# Why can a mirror-symmetric vertical grating coupler send at most half of the beam into each guide?

## Question

I am setting up the inverse design of a vertical grating coupler on a silicon chip for a wavelength of 1310 nm. The fibre points straight down at the centre of the design region, one single-mode guide leaves to the left and another to the right, and I constrain the pattern to be mirror-symmetric.

The claim I want to understand is that such a coupler sends at most $1/2$ of the beam into each guide, and that a lossless coupler which reaches $1/2$ splits light arriving from one guide into $1/2$ radiated, $1/4$ reflected and $1/4$ transmitted.

How can a limit hold for every pattern without Maxwell's equations being solved for any of them? If the beam enters the guides with no reflection, why does light sent back along one guide not all return to the fibre? And can I put a penalty on the guide reflection and remove that $1/4$ without losing coupling? I would like a derivation with the assumptions spelled out, and a worked example.

## Answer

Both statements follow from symmetry, reciprocity and power balance applied to a $3\times3$ scattering matrix. A symmetric beam couples to the even combination of the two guide modes and has no coupling to the odd combination. A wave in a single guide carries half of its power in each combination. The steps below turn this into the limits, and then into a bound that links coupling to reflection.

### 1. Conventions and premises

The chip lies in the $xy$ plane, the guides run along $x$, the beam travels along $z$, and the mirror plane is $x=0$. Fields vary with time $\tau$ as $e^{-i\omega\tau}$. There are three ports, each consisting of one mode of one polarisation:

- port 1 is the mode of the left guide;
- port 2 is the mode of the right guide;
- port 3 is the beam mode, which the fibre launches and collects.

Port $j$ has an incoming amplitude $a_j$ and an outgoing amplitude $b_j$, normalised so that $|a_j|^2$ and $|b_j|^2$ are powers. The ports lie in lossless regions and their modes are power-orthogonal, so the powers add. At each port the outgoing mode is the time reverse of the incoming mode.

No light is incident in any other channel. Power that is absorbed, radiated into the substrate, or radiated upward in a pattern orthogonal to the beam mode counts as **loss**. The word **radiated** without qualification means radiated into port 3.

**P1. Linearity.** The structure is linear and time-invariant. At each frequency the columns of amplitudes are therefore related by a matrix,

$$b=Sa,$$

where $S_{jk}$ is the amplitude leaving port $j$ for unit amplitude entering port $k$.

**P2. Passivity.** The structure supplies no power, so for every input

$$|b_1|^2+|b_2|^2+|b_3|^2\le|a_1|^2+|a_2|^2+|a_3|^2. \tag{1}$$

**P3. Symmetric structure.** The pattern, the guides and the layers above and below are unchanged by $x\to-x$. The reference planes of ports 1 and 2 are mirror images of each other, and the mode of port 2 is defined as the mirror image of the mode of port 1.

**P4. Symmetric beam.** The mirror maps the beam mode into itself. Its action on an electric field is

$$(E_x,E_y,E_z)(x,y,z)\;\to\;(-E_x,E_y,E_z)(-x,y,z),$$

so a centred, normally incident beam polarised along $y$, with a profile even in $x$, satisfies this premise.

**P5. Reciprocity.** The permittivity and permeability tensors are symmetric. With the mode convention above, the Lorentz reciprocity theorem gives $S_{jk}=S_{kj}$.

One further premise is used where it is named.

**P6. Lossless three-port.** There is no loss in the sense defined above. Then (1) is an equality for every input, which is the statement $S^\dagger S=1$. This demands more than transparent materials, because it also excludes radiation into every channel other than port 3.

### 2. The form of the scattering matrix

Reflecting a field in the mirror exchanges the amplitudes in the two guides (P3) and leaves the beam amplitude unchanged (P4). On both $a$ and $b$ it acts as the matrix

$$M=\begin{pmatrix}0&1&0\\1&0&0\\0&0&1\end{pmatrix},\qquad M^2=1.$$

In a symmetric structure the mirror image of a solution of Maxwell's equations is again a solution. If the input $a$ produces the output $Sa$, the input $Ma$ must therefore produce $MSa$. By P1 it also produces $SMa$. This holds for every $a$, so $SM=MS$, or

$$MSM=S. \tag{2}$$

If the mirror maps the beam mode into its negative, as it does for the same beam polarised along $x$, reverse the sign of the mode of port 2. The mirror matrix becomes $-M$, equation (2) is unchanged, and the results below hold for that beam too.

The product $MSM$ is $S$ with rows 1 and 2 exchanged and columns 1 and 2 exchanged. Comparing entries gives

$$S_{11}=S_{22},\quad S_{12}=S_{21},\quad S_{13}=S_{23},\quad S_{31}=S_{32}.$$

Reciprocity adds $S_{31}=S_{13}$. Four complex numbers remain:

$$S=\begin{pmatrix}r&t&\kappa\\t&r&\kappa\\\kappa&\kappa&\rho\end{pmatrix}. \tag{3}$$

Here $r$ is the reflection in a guide, $t$ the transmission from guide to guide, $\kappa$ the coupling between the beam and one guide, and $\rho$ the reflection of the beam into itself. Define the power fractions

$$\eta=|\kappa|^2,\qquad R=|r|^2,\qquad T=|t|^2.$$

By reciprocity the same $\eta$ describes coupling into a guide and coupling out of it. For light launched from one guide, the lost fraction is $L=1-\eta-R-T$.

The pattern in the design region determines the values of $r$, $t$, $\kappa$ and $\rho$. The form (3) was obtained without reference to that pattern, so any consequence of (1) and (3) holds for every symmetric design that an optimiser can try.

### 3. The limit of one half

Send in the beam with unit power, $a=(0,0,1)^{\mathsf T}$. The output is the third column of (3), $b=(\kappa,\kappa,\rho)^{\mathsf T}$, and passivity requires

$$2\eta+|\rho|^2\le1. \tag{4}$$

Since $|\rho|^2\ge0$,

$$\boxed{\eta\le\tfrac12} \tag{5}$$

This is an insertion loss of at least 3.01 dB from the beam to either guide. The step used $S_{13}=S_{23}$ and (1), so it rests on P1 to P4 and needs neither reciprocity nor P6. It holds separately at each frequency at which those premises hold.

Equality in (5) requires that the beam is neither reflected nor lost. The two guides together then carry the whole beam, since their total is $2\eta=1$. The limit is a limit per guide.

### 4. Even and odd channels

To treat light arriving from a guide, introduce the combinations

$$a_e=\frac{a_1+a_2}{\sqrt2},\qquad a_o=\frac{a_1-a_2}{\sqrt2},$$

and define $b_e$ and $b_o$ in the same way. Expanding the squares gives $|a_e|^2+|a_o|^2=|a_1|^2+|a_2|^2$, so the new amplitudes are normalised to power as well, and (1) keeps its form.

Written out, the three rows of (3) are

$$b_1=ra_1+ta_2+\kappa a_3,$$

$$b_2=ta_1+ra_2+\kappa a_3,$$

$$b_3=\kappa(a_1+a_2)+\rho a_3.$$

Add the first two and divide by $\sqrt2$; then subtract them and divide by $\sqrt2$. In the third, put $a_1+a_2=\sqrt2\,a_e$. With the abbreviations $s_e=r+t$ and $s_o=r-t$, the result is

$$\begin{pmatrix}b_e\\b_3\\b_o\end{pmatrix}=\begin{pmatrix}s_e&\sqrt2\kappa&0\\\sqrt2\kappa&\rho&0\\0&0&s_o\end{pmatrix}\begin{pmatrix}a_e\\a_3\\a_o\end{pmatrix}. \tag{6}$$

The coupler has separated into two independent parts. One is a two-port that joins the even channel to the beam with amplitude $\sqrt2\kappa$. The other is a one-port for the odd channel, which has no coupling to the beam because the contributions $\kappa a_1$ and $\kappa a_2$ cancel when $a_2=-a_1$. The original amplitudes are recovered from

$$r=\frac{s_e+s_o}{2},\qquad t=\frac{s_e-s_o}{2}. \tag{7}$$

Apply passivity first to a purely even input and then to a purely odd input:

$$|s_e|^2+2\eta\le1,\qquad |s_o|^2\le1. \tag{8}$$

Under P6, (4) and both relations in (8) are equalities. In general, (7) gives $R+T=\tfrac12(|s_e|^2+|s_o|^2)$, so that

$$L=\tfrac12\left(1-2\eta-|s_e|^2\right)+\tfrac12\left(1-|s_o|^2\right). \tag{9}$$

The loss for light from one guide is thus the average of the losses of the even and odd channels, and by (8) neither term is negative.

### 5. The split at the limit

Suppose that the coupler attains $\eta=1/2$. Equation (4) becomes $|\rho|^2\le0$ and the first relation in (8) becomes $|s_e|^2\le0$. Hence

$$\rho=0,\qquad s_e=0.$$

Equation (7) then gives $r=-t=s_o/2$, and with (9),

$$R=T=\tfrac14|s_o|^2,\qquad L=\tfrac12\left(1-|s_o|^2\right). \tag{10}$$

So far P6 has not been used. Any passive, reciprocal, symmetric coupler at the limit has equal reflection and transmission, and each is at most $1/4$.

Now add P6. The odd channel loses nothing, so $|s_o|=1$, and (10) becomes

$$\boxed{\eta=\tfrac12,\qquad R=\tfrac14,\qquad T=\tfrac14} \tag{11}$$

Writing $s_o=e^{i\varphi}$ and $\kappa=e^{i\chi}/\sqrt2$, the whole matrix is

$$S=\begin{pmatrix}\tfrac12e^{i\varphi}&-\tfrac12e^{i\varphi}&\tfrac1{\sqrt2}e^{i\chi}\\-\tfrac12e^{i\varphi}&\tfrac12e^{i\varphi}&\tfrac1{\sqrt2}e^{i\chi}\\\tfrac1{\sqrt2}e^{i\chi}&\tfrac1{\sqrt2}e^{i\chi}&0\end{pmatrix}. \tag{12}$$

This matrix is unitary. The first two columns have squared length $\tfrac14+\tfrac14+\tfrac12=1$, and the third has $\tfrac12+\tfrac12=1$. The inner product of the first two is $-\tfrac14-\tfrac14+\tfrac12=0$. The inner product of either with the third consists of two equal and opposite terms. The limit is therefore compatible with all six premises, and the remaining freedom is the two phases $\varphi$ and $\chi$, which do not enter (11).

The split can be read off from (6). Unit input in the left guide has $a_e=a_o=1/\sqrt2$, so half of the power is even and half is odd. The even half passes entirely into the beam. The odd half cannot enter the beam and, by P6, cannot be lost. It leaves as an odd guided wave, which has equal power in the two guides: one quarter goes back to the left and one quarter goes on to the right.

This also settles what happens when the light is sent backwards. The beam produces two outgoing guided waves in phase, so the reversed process needs two incoming waves in phase. Feed both guides with a total power of 1 and a relative phase $\psi$, so that $a=(1,e^{i\psi},0)^{\mathsf T}/\sqrt2$. The last row of (12) gives

$$|b_3|^2=\tfrac14\left|1+e^{i\psi}\right|^2=\cos^2\frac{\psi}{2}.$$

For $\psi=0$ all the light returns to the fibre, and for $\psi=\pi$ none does. Light from a single guide is a superposition of these two inputs with equal weights, and half of it returns.

### 6. What a lower reflection costs

First keep P6 and let $\eta$ take any value allowed by (5). Define

$$\sigma=\sqrt{1-2\eta}.$$

The equalities in (4) and (8) give $|s_e|=|\rho|=\sigma$ and $|s_o|=1$. Write $s_e=\sigma e^{i\theta}$, $s_o=e^{i\varphi}$ and $\kappa=\sqrt\eta\,e^{i\chi}$. Unitarity also requires the first two columns of (6) to be orthogonal, $s_e^*\kappa+\kappa^*\rho=0$. This is satisfied by $\rho=-\sigma e^{i(2\chi-\theta)}$, so it places no restriction on the phase difference $\delta=\theta-\varphi$.

From (7), $R=\tfrac14(1+\sigma^2+2\sigma\cos\delta)$, and $T$ is the same with the sign of the last term reversed. Using $1+\sigma^2=2-2\eta$,

$$R=\tfrac12\left(1-\eta+\sigma\cos\delta\right),\qquad T=\tfrac12\left(1-\eta-\sigma\cos\delta\right). \tag{13}$$

As $\delta$ varies, $R$ and $T$ each cover the interval from $\tfrac14(1-\sigma)^2$ to $\tfrac14(1+\sigma)^2$. The phase can move power between reflection and transmission, but the interval has width $\sigma$ and shrinks to the single value $1/4$ as $\eta\to1/2$.

Now drop P6. The first relation in (8) still gives $|s_e|\le\sigma$. Since $s_o=2r-s_e$, the triangle inequality yields

$$|s_o|\le2\sqrt R+\sqrt{1-2\eta}. \tag{14}$$

This has two consequences for a penalty on reflection.

**If the odd channel is lossless**, then $|s_o|=1$ and (14) reads $\sqrt{1-2\eta}\ge1-2\sqrt R$. For $R\le1/4$ the right side is not negative, and squaring gives $1-2\eta\ge1-4\sqrt R+4R$. Therefore

$$\boxed{\eta\le2\sqrt R\left(1-\sqrt R\right)\qquad\text{for }R\le\tfrac14} \tag{15}$$

The lossless coupler with $\delta=\pi$ in (13) meets this bound. The right side rises from 0 at $R=0$ to $1/2$ at $R=1/4$. Forcing the reflection below $1/4$ thus forces the coupling below $1/2$, and a lossless symmetric three-port with no guide reflection has no coupling at all.

**If the reflection is to vanish while the coupling stays finite**, (14) requires $|s_o|^2\le1-2\eta$. The odd channel must lose at least the fraction $2\eta$ of its power, and (9) gives $L\ge\eta$. Premises P1 to P5 permit this. The matrix with $r=t=\rho=0$ and $\eta=1/2$ has output power $|a_e|^2+|a_3|^2$, which satisfies (1). Light from one guide is then half radiated and half lost.

A design that is to keep $\eta=1/2$ without reflection must therefore dispose of the odd wave, by absorbing it or by sending it into another channel, such as a radiation pattern that is odd in $x$. Such a design violates P6, which is why (11) does not apply to it.

### 7. The role of the two symmetry premises

**A beam that violates P4.** A tilted or displaced beam has an even and an odd part. These are power-orthogonal; let their power fractions be $w_e$ and $w_o$, with $w_e+w_o=1$. In a symmetric structure the even part feeds $b_e$ and the odd part feeds $b_o$. Passivity applied to each part gives $|b_e|^2\le w_e$ and $|b_o|^2\le w_o$. Since $b_1=(b_e+b_o)/\sqrt2$,

$$|b_1|^2\le\tfrac12\left(\sqrt{w_e}+\sqrt{w_o}\right)^2=\tfrac12+\sqrt{w_ew_o}.$$

For a beam of definite parity this is (5). For $w_e=w_o=1/2$ the right side is 1, so the symmetry of the structure without that of the beam does not give the limit of one half.

**A structure that violates P3.** Take the coupler (12) and close its right guide with a reflector of amplitude $\Gamma$, so that $a_2=\Gamma b_2$. For a unit beam input and $a_1=0$, the second row of (3) gives $b_2=\kappa+r\Gamma b_2$, or $b_2=\kappa/(1-r\Gamma)$. The first row then gives

$$b_1=\kappa+t\Gamma b_2=\kappa\,\frac{1-(r-t)\Gamma}{1-r\Gamma}.$$

With $\Gamma=-e^{-i\varphi}$ the numerator is 2 and the denominator is $3/2$. Hence $b_1=4\kappa/3$ and $|b_1|^2=8/9$. The reflector has broken the mirror symmetry, and the combined structure exceeds one half.

### 8. A model that reaches the limit

Consider a model grating with a single even resonance of frequency $\omega_0$ and amplitude $A$, normalised so that $|A|^2$ is the stored energy. Without the resonance, guided light passes straight through and a reflector beneath the grating returns the beam. The phases are referred so that this background has $r=0$, $t=1$ and $\rho=1$, that is, $s_e=1$ and $s_o=-1$.

The amplitude decays at the rate $\gamma_g$ into the two guides together, at $\gamma_b$ into the beam mode, and at $\gamma_0$ into loss. The rates and the background are taken to be independent of frequency. With $\gamma=\gamma_g+\gamma_b+\gamma_0$, the model is defined by

$$\frac{dA}{d\tau}=(-i\omega_0-\gamma)A+\sqrt{2\gamma_g}\,a_e+\sqrt{2\gamma_b}\,a_3,$$

$$b_e=a_e-\sqrt{2\gamma_g}\,A,\qquad b_3=a_3-\sqrt{2\gamma_b}\,A,\qquad b_o=-a_o.$$

The odd wave does not drive the even resonance. To check the power balance, form $d|A|^2/d\tau=2\,\mathrm{Re}(A^*\,dA/d\tau)$ and use

$$|a_e|^2-|b_e|^2=2\sqrt{2\gamma_g}\,\mathrm{Re}(A^*a_e)-2\gamma_g|A|^2,$$

together with the corresponding relation for port 3. The result is

$$\frac{d|A|^2}{d\tau}=|a_e|^2+|a_3|^2-|b_e|^2-|b_3|^2-2\gamma_0|A|^2.$$

In a steady state the left side vanishes. The model therefore satisfies P2, and it satisfies P6 when $\gamma_0=0$.

For a drive at frequency $\omega$, put $dA/d\tau=-i\omega A$ and define $\Delta=\omega-\omega_0$ and $D=\gamma-i\Delta$. Then $A=(\sqrt{2\gamma_g}\,a_e+\sqrt{2\gamma_b}\,a_3)/D$. Inserting this in the output relations and comparing with (6) gives

$$s_e=1-\frac{2\gamma_g}{D},\qquad\rho=1-\frac{2\gamma_b}{D},\qquad\kappa=-\frac{\sqrt{2\gamma_g\gamma_b}}{D}. \tag{16}$$

By (7), $r=-\gamma_g/D$ and $t=1-\gamma_g/D$. With $\gamma_s=\gamma_b+\gamma_0$, the power fractions are

$$\begin{aligned}\eta&=\frac{2\gamma_g\gamma_b}{\gamma^2+\Delta^2},&R&=\frac{\gamma_g^2}{\gamma^2+\Delta^2},\\T&=\frac{\gamma_s^2+\Delta^2}{\gamma^2+\Delta^2},&L&=\frac{2\gamma_g\gamma_0}{\gamma^2+\Delta^2}.\end{aligned} \tag{17}$$

The numerators add to $(\gamma_g+\gamma_s)^2+\Delta^2$, so the four fractions add to 1.

Now maximise $\eta$ at fixed $\gamma_b$ and $\gamma_0$. Detuning increases the denominator, so the best choice is $\Delta=0$. There

$$\frac{\partial\eta}{\partial\gamma_g}=\frac{2\gamma_b(\gamma_s-\gamma_g)}{(\gamma_g+\gamma_s)^3},$$

which changes from positive to negative at $\gamma_g=\gamma_s$. Writing $f=\gamma_b/\gamma_s$, the optimum has

$$\eta=\frac f2,\qquad R=T=\frac14,\qquad L=\frac{1-f}{2}. \tag{18}$$

For $\gamma_0=0$ we have $f=1$, and the model attains (11). For $\gamma_0>0$ the two quarters remain at the optimum, and the other half is shared between the beam and the loss.

Finally, impose a cap $R\le R_c$ with $R_c<1/4$. In (17), $R$ equals that of a lossless model with $\gamma_b$ replaced by $\gamma_s$, and $\eta$ is $f$ times the coupling of that model. Applying (15) to the lossless model gives

$$\eta\le2f\sqrt{R_c}\left(1-\sqrt{R_c}\right). \tag{19}$$

Substitution in (17) shows that equality is reached at $\Delta=0$ with $\gamma_g=\gamma_s\sqrt{R_c}/(1-\sqrt{R_c})$.

### 9. Numerical illustration at 1310 nm

Represent the symmetric inverse design by the model of section 8. The objective is $\eta$ at the vacuum wavelength $\lambda_0$ = 1310 nm, and the design variables are the detuning and $\gamma_g$. Each optimum found above has $\Delta=0$, so the resonance sits at $\omega_0=2\pi c/\lambda_0$ = 1.44 × 10¹⁵ rad/s, where $c$ is the speed of light.

Express each rate through a quality factor $Q_j=\omega_0/(2\gamma_j)$. Assume $Q_b$ = 100 for radiation into the beam and $Q_0$ = 1000 for loss. These are assumed parameters, and the results are those of the model. They give $\gamma_b$ = 7.19 × 10¹² s⁻¹, $\gamma_0$ = 7.19 × 10¹¹ s⁻¹ and $f$ = 0.909.

Compare three optimised designs. Design A has the loss switched off, $\gamma_0=0$. Design B includes the loss. Design C includes the loss and has the guide reflection capped at $R_c$ = 0.01. Equations (16) and (17) give:

| Quantity | A: lossless | B: with loss | C: with loss and cap |
|---|---|---|---|
| Optimal $Q_g$ | 100 | 90.9 | 818 |
| Coupling $\eta$ | 0.500 | 0.455 | 0.164 |
| Guide reflection $R$ | 0.250 | 0.250 | 0.010 |
| Guide transmission $T$ | 0.250 | 0.250 | 0.810 |
| Loss $L$ | 0 | 0.045 | 0.016 |
| Beam reflection $\lvert\rho\rvert^2$ | 0 | 0.008 | 0.405 |
| Insertion loss $-10\log_{10}\eta$ (dB) | 3.01 | 3.42 | 7.86 |

Design A reaches the limit (5) and shows the split (11). No further freedom in a symmetric pattern can raise its coupling.

Design B falls short of the limit by 0.41 dB and keeps both quarters, as (18) requires. By (17) its coupling drops to half of the peak value at $\Delta=\pm\gamma$. These detunings correspond to the wavelengths $\lambda_0/(1\pm\gamma/\omega_0)$, which are 1295.7 nm and 1324.6 nm, a full width of 28.8 nm.

Design C meets the cap with a coupling of 0.164, the value set by (19). This is 0.36 times the coupling of design B, and the fraction 0.81 of the light from one guide now passes on into the other. Removing the loss and re-optimising $\gamma_g$ under the cap would raise the coupling to 0.18, and by (15) no symmetric coupler with a lossless odd channel can exceed that value under the same cap.

The cap $R_c$ runs up to $1/4$ in the plot, which shows the best coupling it allows for a lossless coupler, from (15), and for the model with loss at fixed $f$ = 0.909, from (19). Designs A and B sit at the right-hand ends of the two curves, and design C lies on the lower curve at $R_c$ = 0.01. Both curves are flat at $R_c=1/4$, so a modest cut in reflection costs little coupling, but both fall to zero as $\sqrt{R_c}$ when the reflection is removed altogether.

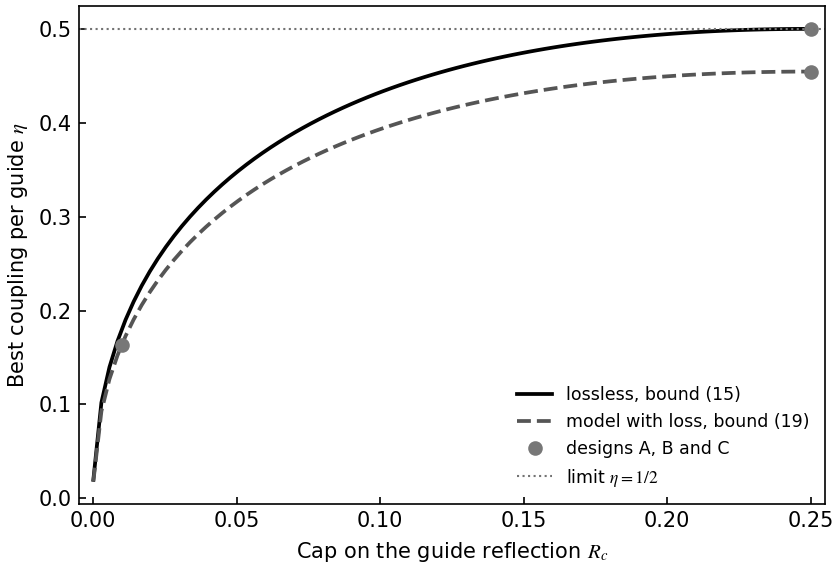

